# Appendix: Water inventory of the trapped gas film

## Statement, conventions and values

Two flat, parallel wafer faces enclose humid air in a gap of width $H$ ahead of a bonding front. The air has the temperature $T$ and the relative humidity

$$\varphi=\frac{p_v}{p_{\rm sat}(T)},\qquad 0<\varphi\le 1, \tag{1}$$

where $p_v$ is the partial pressure of the water vapour and $p_{\rm sat}$ its saturation pressure over a flat liquid surface. A water molecule has the mass $m$, so that $M=N_Am$ is the molar mass and $R=N_Ak_B$ the gas constant. The liquid has the density $\rho_l$.

The equivalent liquid layer $d$ is the volume of condensed liquid divided by the area of the gap, with the liquid on both faces counted together. It measures an amount and does not require the liquid to form a continuous film. If no water enters the gas from outside or from the faces, then

$$d\le d_{\max}=\chi H,\qquad \chi=\frac{\varphi\,p_{\rm sat}\,M}{\rho_l R T}. \tag{2}$$

The factor $\chi$ is a pure number: $p_{\rm sat}M/(RT)$ is a mass density, and $\rho_l$ is another.

The setting is an air gap of $H=$ 10 µm at $\varphi=$ 0.45 and $T=$ 295 K. The molecular mass is 18.015 amu. The saturation pressure, 2600 Pa, and the liquid density, 1000 kg/m³, are assumed parameters, so the numbers below belong to this model vapour. They give

$$\chi = 8.59 × 10⁻⁶,\qquad d_{\max}= 0.0859\ \text{nm}.$$

The liquid equivalent of the vapour is thus one part in 1.16 × 10⁵ of the gap. Since $\chi$ is proportional to $\varphi$ at fixed $T$, other humidities follow by scaling:

| Relative humidity | $d_{\max}/H$ | $d_{\max}$ (nm) |
|---|---|---|
| 0.45 | 8.59 × 10⁻⁶ | 0.0859 |
| 1/2 | 9.55 × 10⁻⁶ | 0.0955 |
| 1 | 1.91 × 10⁻⁵ | 0.191 |

The first derivation below compares two states of a closed column and uses no transport law. The second follows the molecules to the faces and adds up their arrivals.

## Route 1: mass balance between two states

**Mass in the gas.** Consider a column of the gap with area $A$ and volume $AH$. The ideal gas law for the vapour component relates its mass $m_v$ to its partial pressure:

$$p_v\,AH=\frac{m_v}{M}RT. \tag{3}$$

With $p_v=\varphi p_{\rm sat}$, the initial vapour density is

$$\rho_v=\frac{m_v}{AH}=\frac{\varphi p_{\rm sat}M}{RT}. \tag{4}$$

The column therefore holds the water mass $\rho_vH$ per unit area.

**Balance with a later state.** At a later time let the gap be $H'$. An equivalent layer $d$ of liquid occupies part of it, and the remaining width $H'-d\ge0$ contains vapour of mean density $\rho_r\ge0$. Conservation of water mass per unit area reads

$$\rho_vH=\rho_l d+\rho_r(H'-d). \tag{5}$$

The last term is not negative. Dropping it gives $\rho_l d\le\rho_vH$, and with equation (4)

$$d\le\frac{\rho_v}{\rho_l}H=\frac{H\varphi p_{\rm sat}M}{\rho_lRT}. \tag{6}$$

This is the bound (2). Equality holds when $\rho_r(H'-d)=0$, that is, when no water remains as vapour.

The later gap width and the later gas pressure do not appear in the bound. Compression ahead of the front can raise the vapour density, but the product of density and gap width in a closed column without liquid stays at $\rho_vH$. The temperature in equation (6) is that of the initial gas, while $\rho_l$ is the density of the liquid in the later state.

**A path that reaches the bound.** Let the gap close slowly at constant $T$ while the water stays in the column and the air can leave. Take the vapour over the liquid to be saturated, with the density

$$\rho_s=\frac{p_{\rm sat}M}{RT}=\frac{\rho_v}{\varphi}, \tag{7}$$

and let $\rho_s<\rho_l$. Before liquid forms, the vapour density is $\rho_vH/H'$. It reaches $\rho_s$ at

$$H'=\varphi H, \tag{8}$$

which is 4.50 µm in the setting. For a smaller gap, setting $\rho_r=\rho_s$ in equation (5) and solving for $d$ gives

$$d(H')=\frac{\rho_vH-\rho_sH'}{\rho_l-\rho_s}
=\frac{\rho_s(\varphi H-H')}{\rho_l-\rho_s}. \tag{9}$$

The layer is zero at onset and grows as $H'$ falls. At $H'=H/4$ it is 0.0382 nm. The vapour space vanishes when $H'=d$. Inserting this in equation (9) gives

$$(\rho_l-\rho_s)d=\rho_vH-\rho_sd
\quad\Longrightarrow\quad d=\frac{\rho_v}{\rho_l}H=d_{\max}. \tag{10}$$

The bound is therefore attained at the end of this path, and no smaller bound can hold for all closed columns.

## Route 2: molecular arrivals at the faces

**Number density from wall impulses.** Let $n_0$ be the initial number density of water molecules. Their velocity component $v$ normal to a wall has the Maxwell distribution

$$f(v)=\sqrt{\frac{m}{2\pi k_BT}}\;
\exp\!\left(-\frac{mv^2}{2k_BT}\right). \tag{11}$$

To obtain the partial pressure, consider a test wall that reflects molecules specularly. Molecules with normal velocity between $v$ and $v+dv$, where $v>0$, strike unit area at the rate $n_0vf(v)\,dv$. Each one transfers the momentum $2mv$. The partial pressure is the total momentum transferred per unit area and time:

$$p_v=\int_0^\infty 2mv\,n_0v f(v)\,dv
=n_0m\int_{-\infty}^{\infty}v^2f(v)\,dv=n_0k_BT. \tag{12}$$

The second step uses the evenness of $v^2f(v)$, and the third uses the variance $k_BT/m$ of the distribution. Hence

$$n_0=\frac{\varphi p_{\rm sat}}{k_BT}. \tag{13}$$

**Diffusion to two absorbing faces.** Place the faces at $z=0$ and $z=H$, and hold them in place. Water molecules diffuse through the resting air with a constant diffusion coefficient $D$. From $t=0$ on, each face captures every water molecule that reaches it. The number density $n(z,t)$ then satisfies

$$\frac{\partial n}{\partial t}=D\frac{\partial^2n}{\partial z^2},
\qquad n(z,0)=n_0,\qquad n(0,t)=n(H,t)=0\quad(t>0). \tag{14}$$

The functions $\sin(j\pi z/H)$ with $j=1,2,\dots$ meet the boundary conditions. The coefficient of the uniform initial density is

$$\frac{2n_0}{H}\int_0^H\sin\frac{j\pi z}{H}\,dz
=\frac{2n_0}{j\pi}\left[1-(-1)^j\right]. \tag{15}$$

It vanishes for even $j$ and equals $4n_0/(j\pi)$ for odd $j$. Writing $j=2k+1$ and $q_k=(2k+1)\pi/H$, one obtains

$$n(z,t)=\sum_{k=0}^{\infty}\frac{4n_0}{(2k+1)\pi}
\sin(q_kz)\,e^{-Dq_k^2t}. \tag{16}$$

**Sum of the arrivals.** The rate at which molecules reach the two faces, per unit area of the gap, is

$$J(t)=D\left.\frac{\partial n}{\partial z}\right|_{z=0}
-D\left.\frac{\partial n}{\partial z}\right|_{z=H}. \tag{17}$$

The signs follow from the flux $-D\,\partial n/\partial z$ in the direction of increasing $z$: arrival at $z=0$ is a flux toward smaller $z$. Each mode contributes $(4Dn_0/H)\,e^{-Dq_k^2t}$ at each face because $\cos[(2k+1)\pi]=-1$. Therefore

$$J(t)=\frac{8Dn_0}{H}\sum_{k=0}^{\infty}e^{-Dq_k^2t}. \tag{18}$$

All terms are positive, so the sum and the time integral may be interchanged. The number of captured molecules per unit area after unlimited time is

$$\sigma_\infty=\int_0^\infty J\,dt
=\frac{8Dn_0}{H}\sum_{k=0}^{\infty}\frac{1}{Dq_k^2}
=\frac{8n_0H}{\pi^2}\sum_{k=0}^{\infty}\frac{1}{(2k+1)^2}. \tag{19}$$

The last sum is $\pi^2/8$, which gives

$$\sigma_\infty=n_0H. \tag{20}$$

The diffusion coefficient has cancelled: it sets the duration of the capture and leaves the final amount unchanged. Integrating equation (18) up to a finite time gives the captured fraction

$$F(t)=1-\frac{8}{\pi^2}\sum_{k=0}^{\infty}
\frac{e^{-Dq_k^2t}}{(2k+1)^2}. \tag{21}$$

For an assumed $D=$ 0.25 cm²/s, half of the vapour is captured after 0.197 µs in this model.

Does slower diffusion reduce the amount of water that the faces finally collect? The plot shows the captured water as an equivalent liquid layer, $d_{\max}F(t)$, for the assumed $D$ and for values five times smaller and larger, with $H=$ 10 µm, $\varphi=$ 0.45 and $T=$ 295 K held fixed. A smaller $D$ shifts the rise to later times, but all three curves level off at the same $d_{\max}=$ 0.0859 nm.

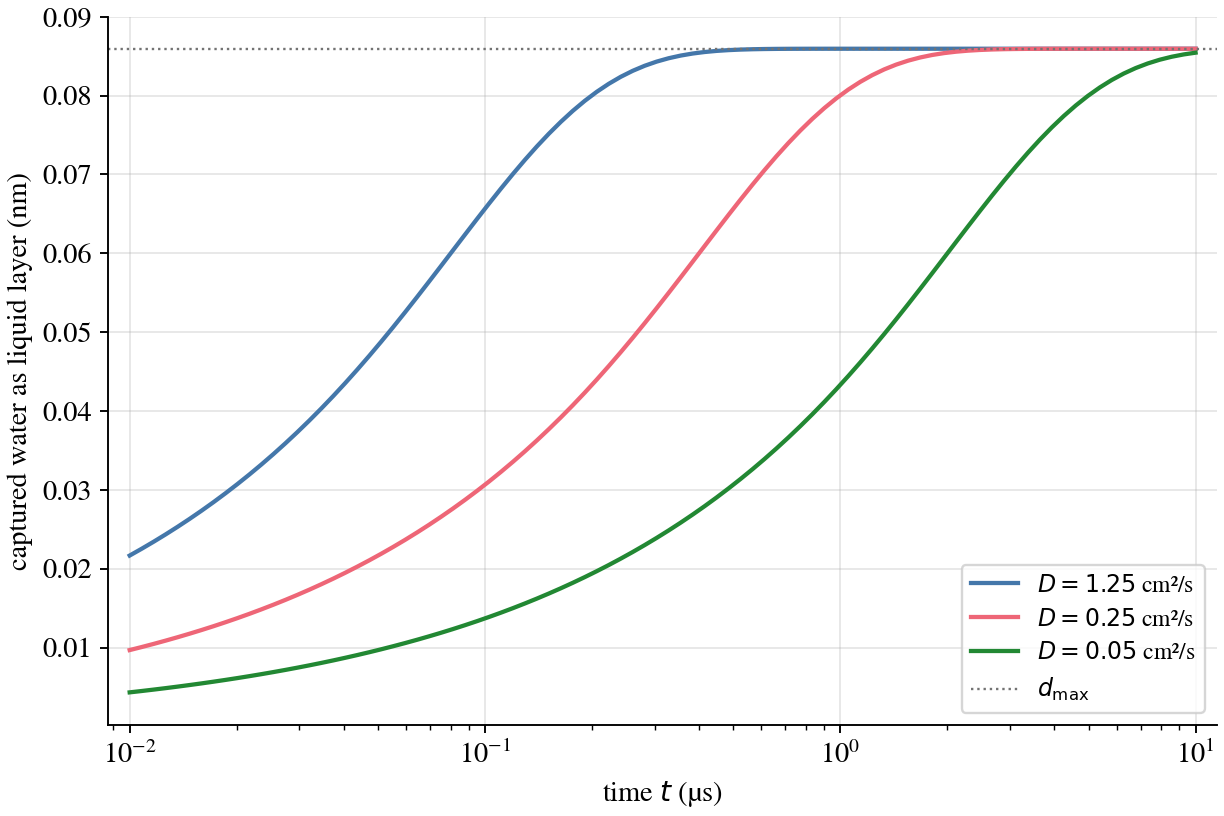

**Faces that retain some vapour.** Suppose instead that the vapour density next to both faces is held at a constant $n_w$ with $0\le n_w\le n_0$. The difference $n-n_w$ obeys problem (14) with $n_0$ replaced by $n_0-n_w$. The net capture is therefore

$$\sigma_\infty=(n_0-n_w)H\le n_0H. \tag{22}$$

The perfect absorber, $n_w=0$, gives the largest amount within this class of faces.

**Conversion to liquid.** In the liquid each molecule occupies the mean volume $m/\rho_l$. Multiplication by the captured number per area yields

$$d=\frac{m}{\rho_l}\sigma_\infty
\le\frac{m}{\rho_l}\,\frac{\varphi p_{\rm sat}}{k_BT}H
=\frac{H\varphi p_{\rm sat}M}{\rho_lRT}, \tag{23}$$

where the last step uses $m/k_B=M/R$. This is again equation (2).

The capture limit in the setting is $n_0H=$ 2.87 molecules per nm² of gap area. With the molecular length $\ell=(m/\rho_l)^{1/3}$, which is 0.310 nm in the model, the number of molecules per area $\ell^2$ is

$$n_0H\ell^2=\frac{d_{\max}}{\ell}= 0.277. \tag{24}$$

This is less than one molecule per area $\ell^2$, even if all the water collects on one face. The layer thickness must accordingly be read as volume per area.

## Consequence for edge drops

Let the water of a region of area $A$ collect in a drop at the wafer edge. The gap in that region may vary in position as $h(x,y)$, while $\varphi$ and $T$ are initially uniform. The initial vapour mass is $\rho_v\int_A h\,dA$. If no other water is supplied, the drop volume $V$ satisfies

$$V\le\chi\int_A h\,dA. \tag{25}$$

Sideways flow within the region can move this water but cannot increase its mass. For a uniform gap the smallest collection area is

$$A_{\min}=\frac{V}{\chi H}=\frac{V}{d_{\max}}. \tag{26}$$

Take a hemispherical drop of radius $a$. Its volume is

$$V=\int_0^a\pi(a^2-z^2)\,dz=\frac{2\pi a^3}{3}, \tag{27}$$

and the ratio of the collection area to the drop's footprint is

$$\frac{A_{\min}}{\pi a^2}=\frac{2a}{3d_{\max}}. \tag{28}$$

The ratio exceeds one as soon as $a>3d_{\max}/2$, which is 0.129 nm in the setting. A larger drop cannot be supplied by the vapour in a gap column with the area of its own footprint.

As a model criterion for a visible drop, assume the radius $a=$ 10 µm. Its minimum collection area is 24.4 mm², or 7.76 × 10⁴ times its footprint. A full circle of this area has a radius of 2.79 mm.

For a row of equal drops at spacing $s$ along a straight edge, each drop can be assigned a strip of width $s$. The strip must extend inward by at least

$$L_{\min}=\frac{V}{s\,d_{\max}}. \tag{29}$$

With an assumed spacing of 1 mm this length is 24.4 mm. The edge drops of the model thus require water to be gathered over an area. The inventory fixes the least area, while the collection mechanism must supply the sideways transport.

## What each route assumes

**Common premises.** Both routes start from uniform humidity and temperature in a gap of known width. They count water that is initially in the gas: water released by the faces or entering through the edge would have to be added to the balance. Both convert mass or molecule number to volume with one liquid density $\rho_l$.

**Route 1** assumes:

- the ideal gas law for the vapour component in the initial state;
- conservation of water mass in the column;
- a later state composed of liquid and vapour, with nonnegative vapour density and volume.

The bound needs no diffusion law, no capture probability and no condition on the later temperature. The closing path that demonstrates attainability has further premises: constant temperature, retained water, saturated vapour following the ideal gas law, a flat-surface saturation pressure unaffected by the air, and $\rho_s<\rho_l$.

**Route 2** assumes:

- a Maxwell distribution of molecular velocities, and a partial pressure given by the momentum the water molecules deliver to a wall;
- diffusion with constant $D$ through resting air between fixed parallel faces;
- complete capture for the maximum, or an equal constant vapour density $n_w$ at both faces for the smaller amounts.

It derives the relation between pressure and number density that Route 1 takes from the ideal gas law. It also obtains the final amount by summing fluxes, where Route 1 compares the initial and later masses. Its inequality is proved for the stated class of faces; the inequality of Route 1 covers every later state allowed by equation (5).